# Where does this lifetime extrapolation from 125 °C to 55 °C go wrong?

**Question**

I am modelling the bias-temperature threshold shift of a SiON pMOSFET. The magnitude of the shift is

$$D(t,T)=A\,e^{-E_a/kT}\left(\frac{t}{t_0}\right)^{n},\qquad t_0=1\ \mathrm{s},$$

where $k$ is Boltzmann's constant and $A$, $E_a$ and $n$ do not depend on temperature or time. The gate bias is the same at both temperatures. My assumed parameters are $n$ = 0.16 and $E_a$ = 0.1 eV. At 125 °C the model device reaches the failure criterion, $D_c$ = 30 mV, after an assumed 10000 s. How long does it take at 55 °C?

**The attempt below is wrong, and so is its answer. I am looking for the faulty line.**

1. Setting $D=D_c$ and solving for time gives a lifetime proportional to $e^{E_a/(nkT)}$.
2. The acceleration factor, meaning the lifetime in use divided by the lifetime under stress, is therefore
$$F=\exp\left[\frac{E_a}{nk}\left(\frac{1}{T_u}-\frac{1}{T_s}\right)\right].$$
3. With $\theta_u$ and $\theta_s$ the numerical readings in °C, 55 and 125, I put
$$\frac{1}{T_u}-\frac{1}{T_s}=\left(\frac{1}{\theta_u}-\frac{1}{\theta_s}\right)\mathrm{K^{-1}}.$$
4. The bracket is 0.0102 K⁻¹, so the factor is 1.18 × 10³² and the lifetime at 55 °C is 1.18 × 10³⁶ s. **(Wrong.)**

---

**Answer**

## The symptom

Run your line 3 for a colder use temperature, 10 degrees below 0 °C. The reading $\theta_u$ is now negative, so the bracket is negative, and the exponent of $F$ comes out as −783. That makes $F<1$: the cold device would fail sooner than the one at 125 °C.

Your own model says the opposite. For $E_a>0$, cooling reduces $D$ at every fixed time, and for $n>0$ the device then needs more time to reach $D_c$. A correct $F$ must exceed 1 whenever $T_u<T_s$.

## The faulty line

It is line 3. The $T$ in $e^{-E_a/kT}$ is the absolute temperature, so

$$T=(\theta+\theta_0)\ \mathrm{K},\qquad \theta_0=\text{273.15}.$$

The offset cancels in a difference of temperatures, but not in a difference of reciprocals:

$$\frac{1}{T_u}-\frac{1}{T_s}=\frac{T_s-T_u}{T_uT_s}.$$

The numerator is the same on both scales. The denominator is not.

## The mended derivation

Set $D(t_f,T)=D_c$ and isolate the power of time:

$$\left(\frac{t_f}{t_0}\right)^n=\frac{D_c}{A}\,e^{E_a/kT}.$$

Taking the $n$-th root acts on the exponential too:

$$t_f=t_0\left(\frac{D_c}{A}\right)^{1/n}e^{E_a/(nkT)}.$$

The activation energy of the lifetime is the slope of $\ln t_f$ against $1/kT$:

$$E_{\text{life}}=\frac{\partial\ln t_f}{\partial(1/kT)}=\frac{E_a}{n}.$$

For your parameters this is 0.625 eV, compared with 0.1 eV for the degradation. Your lines 1 and 2 were right. In the ratio of two lifetimes, $A$, $D_c$ and $t_0$ cancel:

$$F=\frac{t_f(T_u)}{t_f(T_s)}=\exp\left[\frac{E_a}{nk}\left(\frac{1}{T_u}-\frac{1}{T_s}\right)\right].$$

Now use $T_u$ = 328.15 K and $T_s$ = 398.15 K:

| Quantity | Value |
|---|---|
| $1/T_u-1/T_s$ | 5.36 × 10⁻⁴ K⁻¹ |
| Exponent of $F$ | 3.89 |
| $F$ | 48.7 |
| Lifetime at 55 °C | 4.87 × 10⁵ s |

The two activation energies describe two different comparisons. At equal times, the shift at 125 °C is larger than the shift at 55 °C by the factor $F^n$ = 1.86. At equal shifts, the times differ by the factor $F$ = 48.7. The root $1/n$ turns the first factor into the second.

$D$, the magnitude of the threshold shift, is plotted against time on logarithmic axes for 125 °C and 55 °C, with $n$ = 0.16, $E_a$ = 0.1 eV and the same $A$ for both. The lines are parallel: their vertical separation is the factor $F^n$ at every time, and their horizontal separation is the factor $F$ at every shift. They cross $D_c$ = 30 mV at 10000 s and 4.87 × 10⁵ s.

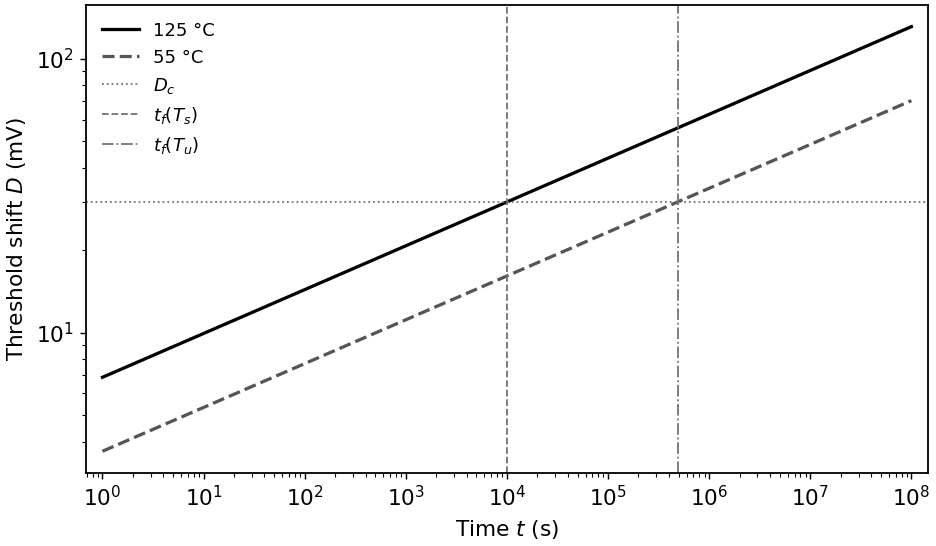

The symptom has gone as well: at 10 degrees below 0 °C the exponent is now 9.35, which is positive and larger than at 55 °C.

## The size of the error

Because the numerators agree, the wrong exponent is the right one multiplied by

$$r=\frac{(\theta_u+\theta_0)(\theta_s+\theta_0)}{\theta_u\theta_s}.$$

Here $r$ = 19.0. It multiplies an exponent, so the wrong acceleration factor is $F^{\,r}$. Your lifetime is too long by a factor of 2.42 × 10³⁰, or 30.4 decades.

You can confirm this by putting your 1.18 × 10³⁶ s back into the shift law at $T_u$ = 328.15 K. The law returns 2180 V instead of the required 30 mV. The corrected time returns $D_c$.